# Logarithmic law for charge released by interface states

**Lecturer:** Take one gate of a surface-channel charge-coupled device, where the electron packet touches the silicon–oxide interface. The packet fills the interface states under the gate and leaves at $t=0$. We want the number $N(t_1,t_2)$ of electrons that the states release between $t_1$ and $t_2$, with $0<t_1<t_2$.

The conventions are these. The depth of a level is $\varepsilon=E_c-E$, positive below the conduction band edge. $D_{it}$ counts states per area and per energy, $A$ is the gate area, and $\ln$ is the natural logarithm. The states exchange electrons with the conduction band alone.

## Problem 1: one level

**Lecturer:** An empty state captures electrons at the rate $\sigma v n$, with capture cross-section $\sigma$, thermal speed $v$ and electron density $n$ at the surface. Find the emission rate $e(\varepsilon)$ of a filled state and its occupancy $f(\varepsilon,t)$ after the packet has left. Take a degeneracy factor of one and nondegenerate electrons.

### Solution

**Lecturer:** In thermal equilibrium, emission from the level balances capture:

$$e f_0=\sigma v n\,(1-f_0),\qquad f_0=\frac{1}{1+e^{(E-E_F)/kT}},\qquad n=N_c\,e^{-(E_c-E_F)/kT}.$$

**Student:** But the surface has just been emptied. It is not in equilibrium, so why may you use that balance?

**Lecturer:** I use it to find the coefficient $e$. My premise is that $e$ does not depend on the electron density, so the same coefficient holds after the packet has gone. From the Fermi function, $(1-f_0)/f_0=e^{(E-E_F)/kT}$. The Fermi level cancels in the product with $n$:

$$e(\varepsilon)=\nu\,e^{-\varepsilon/kT},\qquad \nu=\sigma v N_c .$$

We take $\nu$ to be the same for all levels. After $t=0$ we set $n=0$, which removes recapture. Then $\partial f/\partial t=-e f$ with $f(\varepsilon,0)=1$, and

$$f(\varepsilon,t)=\exp\!\left(-\nu t\,e^{-\varepsilon/kT}\right).$$

## Problem 2: the profile in energy

**Lecturer:** Show that, as time passes, the graph of $f$ against $\varepsilon$ keeps its shape and slides towards deeper levels. Find how far it slides between $t_1$ and $t_2$.

### Solution

**Student:** I can write the prefactor as an exponential, $\nu t=e^{\ln(\nu t)}$. Then

$$f(\varepsilon,t)=G\!\left(\frac{\varepsilon-\varepsilon_t}{kT}\right),\qquad G(y)=\exp(-e^{-y}),\qquad \varepsilon_t=kT\ln(\nu t).$$

Time enters through $\varepsilon_t$ alone, so the shape is fixed. The slide is

$$\varepsilon_{t_2}-\varepsilon_{t_1}=kT\ln(\nu t_2)-kT\ln(\nu t_1)=kT\ln\frac{t_2}{t_1}.$$

**Lecturer:** The prefactor $\nu$ has cancelled, and the cross-section with it. At $\varepsilon=\varepsilon_t$ the emission rate is $1/t$ and the occupancy is $1/e$, with $e$ here the base of the natural logarithm. Much shallower levels are empty and much deeper ones are full.

**Student:** So you will count the states between $\varepsilon_{t_1}$ and $\varepsilon_{t_2}$ and call it done. I object. That treats the profile as a sharp step, and $G$ is smooth.

**Lecturer:** Then measure the smoothness. Solving $G(y)=1/10$ and $G(y)=9/10$ gives $y=-\ln(\ln 10)$ and $y=-\ln(\ln(10/9))$. The rise between these occupancies has the width

$$w_G=kT\,\ln\frac{\ln 10}{\ln(10/9)} .$$

At 300 K this is 0.0797 eV, while the slide for $t_2/t_1=$ 1000 is 0.179 eV.

**Student:** The rise is a sizeable part of the slide. My objection stands.

**Lecturer:** It calls for a proof that the smooth edge does not change the count. That is the next problem.

## Problem 3: the sum over levels

**Lecturer:** Let $D_{it}$ be uniform over all $\varepsilon$ from $-\infty$ to $\infty$, as a mathematical idealisation. Find $N(t_1,t_2)$ without replacing $G$ by a step.

### Solution

**Lecturer:** A level of depth $\varepsilon$ releases on average $f(\varepsilon,t_1)-f(\varepsilon,t_2)$ electrons in the interval. Put $y=(\varepsilon-\varepsilon_{t_1})/kT$ and $s=\ln(t_2/t_1)$. Then

$$N=A D_{it}\int_{-\infty}^{\infty}\left[f(\varepsilon,t_1)-f(\varepsilon,t_2)\right]d\varepsilon
=A\,kT D_{it}\int_{-\infty}^{\infty}\left[G(y)-G(y-s)\right]dy .$$

Write the bracket as an integral over the slide:

$$G(y)-G(y-s)=\int_0^s G'(y-r)\,dr,\qquad G'(y)=e^{-y}\exp(-e^{-y})>0 .$$

Since the integrand is positive, Tonelli's theorem lets us integrate over $y$ first. For each $r$ that integral is $G(\infty)-G(-\infty)=1$. What remains is $\int_0^s dr=s$, so

$$\boxed{N(t_1,t_2)=A\,kT\,D_{it}\,\ln\frac{t_2}{t_1}}$$

**Student:** So the smooth edge drops out because the profile has the same edge at both times?

**Lecturer:** Yes. The proof used that $G$ rises from 0 to 1 and moves rigidly.

**Student:** I still distrust the missing $\sigma$. If I make the cross-section a hundred times larger, every level emits a hundred times faster. Surely more electrons come out between the same two times.

**Lecturer:** Every level does emit faster, and so it also holds fewer electrons at $t_1$. Both profiles move deeper by $kT\ln 100$, which is 0.119 eV at 300 K. The range of active levels moves with them, and uniform $D_{it}$ supplies the same number of levels there.

**Student:** Then let $t_1$ go to zero. Your formula gives infinitely many electrons from one gate.

**Lecturer:** It does, because the idealised band holds infinitely many states. We now give the band two edges.

## Problem 4: a band with edges

**Lecturer:** Let $D_{it}$ be uniform for $\varepsilon_a<\varepsilon<\varepsilon_b$ and zero elsewhere. Bound the error of the logarithmic law, and give a condition under which the cross-section drops out.

### Solution

**Lecturer:** Use the emission rate $u=\nu e^{-\varepsilon/kT}$ as the variable, so that $d\varepsilon=-kT\,du/u$. The edges have the rates $u_a=\nu e^{-\varepsilon_a/kT}$ and $u_b=\nu e^{-\varepsilon_b/kT}$, with $u_a>u_b$. Subtract from the infinite band what the absent levels would have released:

$$N=A\,kT D_{it}\left[\ln\frac{t_2}{t_1}-D-S\right],$$

$$D=\int_0^{u_b}\frac{e^{-ut_1}-e^{-ut_2}}{u}\,du,\qquad
S=\int_{u_a}^{\infty}\frac{e^{-ut_1}-e^{-ut_2}}{u}\,du .$$

$D$ belongs to the absent deep levels and $S$ to the absent shallow ones. Both are positive, so the edges reduce the count.

**Student:** For the deep part I use $e^{-ut_1}<1$ and $1-e^{-x}<x$ for $x>0$. The integrand is then below $t_2$, which gives $D<u_bt_2$.

**Lecturer:** For the shallow part, drop the negative term and replace $1/u$ by its largest value $1/u_a$:

$$S<\frac{1}{u_a}\int_{u_a}^{\infty}e^{-ut_1}\,du=\frac{e^{-u_at_1}}{u_at_1}.$$

Together,

$$0<\ln\frac{t_2}{t_1}-\frac{N}{A\,kT D_{it}}<u_bt_2+\frac{e^{-u_at_1}}{u_at_1}.$$

The logarithmic law therefore holds when the right-hand side is small compared with $\ln(t_2/t_1)$. This is ensured by $u_bt_2\ll1$ and $u_at_1\gg1$ when $\ln(t_2/t_1)$ is of order one or larger.

**Student:** In terms of energies, $u_bt_2=e^{-(\varepsilon_b-\varepsilon_{t_2})/kT}$ and $u_at_1=e^{(\varepsilon_{t_1}-\varepsilon_a)/kT}$. So it is enough that $\varepsilon_{t_1}$ and $\varepsilon_{t_2}$ both lie inside the band, several $kT$ from its edges.

**Lecturer:** Under that condition $\sigma$ drops out. The finite band also settles your infinity. Since $0\le f(\varepsilon,t_1)-f(\varepsilon,t_2)\le1$, the count cannot exceed $A D_{it}(\varepsilon_b-\varepsilon_a)$, the number of states in the band.

## Problem 5: which packet pays

**Lecturer:** A charged packet leaves the gate at $t=0$. Empty packets follow, and the next charged packet arrives at $t_2$. Electrons emitted within $t_1$ after a charged packet leaves still rejoin that packet. Later ones fall into the packets behind it. Each charged packet fills all the states before it leaves. Find the net loss of the packet that ends the gap.

### Solution

**Student:** At $t_2$ the states have emptied by the fraction $1-f(\varepsilon,t_2)$. The arriving packet must refill them, so it loses

$$A D_{it}\int_{\varepsilon_a}^{\varepsilon_b}\left[1-f(\varepsilon,t_2)\right]d\varepsilon .$$

That is more than $N(t_1,t_2)$, because it includes what was emitted before $t_1$. Your law undercounts.

**Lecturer:** You have recorded the withdrawal and left out the refund. When this packet leaves in turn, the states emit for a time $t_1$ back into it and return

$$A D_{it}\int_{\varepsilon_a}^{\varepsilon_b}\left[1-f(\varepsilon,t_1)\right]d\varepsilon .$$

Subtract the refund from the withdrawal:

$$\text{net loss}=A D_{it}\int_{\varepsilon_a}^{\varepsilon_b}\left[f(\varepsilon,t_1)-f(\varepsilon,t_2)\right]d\varepsilon=N(t_1,t_2).$$

**Student:** So the charge released into the gap equals the charge missing from the packet after it.

**Lecturer:** Yes, at this gate and with these premises. The gap length enters through $t_2$.

## Problem 6: a long gap at one gate

**Lecturer:** The gate measures 20 by 20 µm, the temperature is 300 K, and $t_2/t_1=$ 1000 with $t_1=$ 100 ns. Assume a model interface with $D_{it}=$ 10¹⁰ cm⁻² eV⁻¹, uniform from an assumed $\varepsilon_a=$ 0.1 eV to an assumed $\varepsilon_b=$ 0.55 eV. Find the number of electrons released into the gap, and test whether the cross-section matters.

### Solution

**Student:** The area is $A=$ 4.00 × 10⁻⁶ cm², the thermal energy is $kT=$ 0.0259 eV, and $\ln(t_2/t_1)=$ 6.91. The law gives

$N=A\,kT\,D_{it}\ln(t_2/t_1)=$ 7140 electrons,

or a charge of magnitude 1.14 fC. I never used a cross-section, so I have not shown that the law applies here.

**Lecturer:** Then check the edges. Assume $v=$ 10⁷ cm/s and $N_c=$ 3 × 10¹⁹ cm⁻³, and try three assumed cross-sections. The column $N$ comes from integrating $f(\varepsilon,t_1)-f(\varepsilon,t_2)$ over the finite band.

| $\sigma$ (cm²) | $\varepsilon_{t_1}$ (eV) | $\varepsilon_{t_2}$ (eV) | $N$ (electrons) | $N$ / logarithmic law |
|---|---|---|---|---|
| 10⁻¹⁷ | 0.147 | 0.326 | 7140 | 0.9999 |
| 10⁻¹⁵ | 0.267 | 0.445 | 7130 | 0.9975 |
| 10⁻¹³ | 0.386 | 0.564 | 5910 | 0.8271 |

**Student:** Between the first two rows the cross-section changes by a factor of 100, and the count changes by less than one percent. But the third row falls short by more than a tenth. So the cross-section does matter.

**Lecturer:** It matters there because $\varepsilon_{t_2}$ has passed the deep edge $\varepsilon_b$. The profile slides into a region without states, and the condition of Problem 4 fails. In the second row the bound of that problem limits the shortfall to 0.25 percent of the logarithmic result.

Each curve has a nearly flat stretch, on which the count $N$ hardly depends on $\sigma$. The curves give $N$ for the finite band against $\sigma$ at three ratios $t_2/t_1$, with $t_1=$ 100 ns, 300 K and the same gate and interface states. To the left the shallow edge $\varepsilon_a$ reduces the count, and to the right the deep edge $\varepsilon_b$ does, at a smaller $\sigma$ the longer the gap.

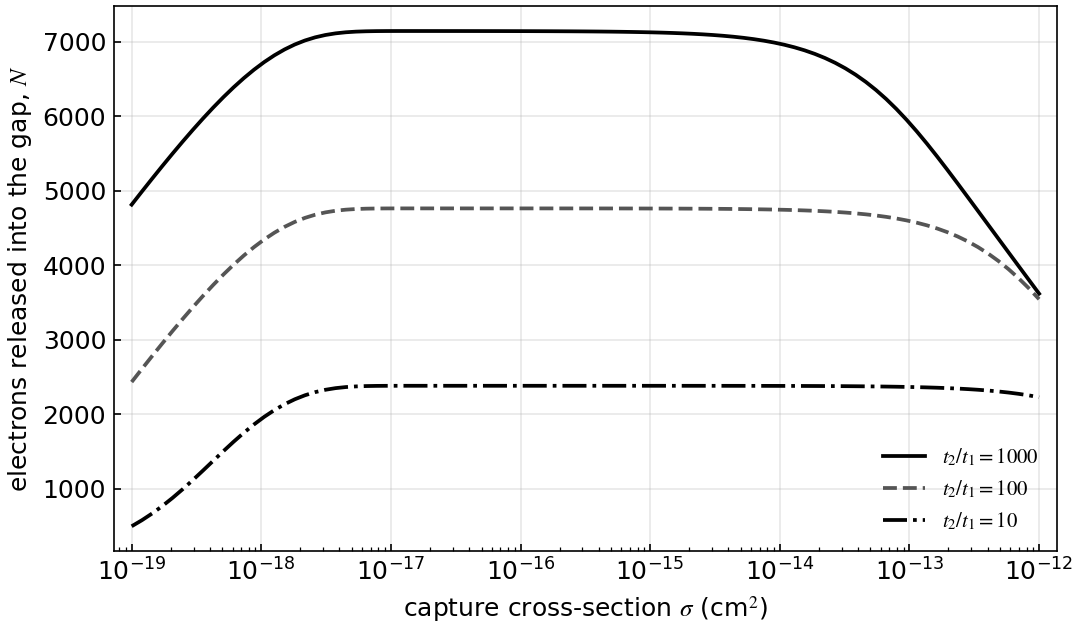

**Student:** With the active levels inside the band, then, how does the loss grow if I make the gap longer?

**Lecturer:** Doubling $t_2$ adds $A\,kT\,D_{it}\ln2$, which is 717 electrons. By the same law, half of the charge in the interval is out at $t_h$, where $\ln(t_h/t_1)=\tfrac12\ln(t_2/t_1)$. Hence $t_h=\sqrt{t_1t_2}=$ 3160 ns, whereas the gap ends at $t_2=$ 0.100 ms. The first half of the charge emerges in the first 3.2 percent of the time up to $t_2$, and the second half is spread over the rest.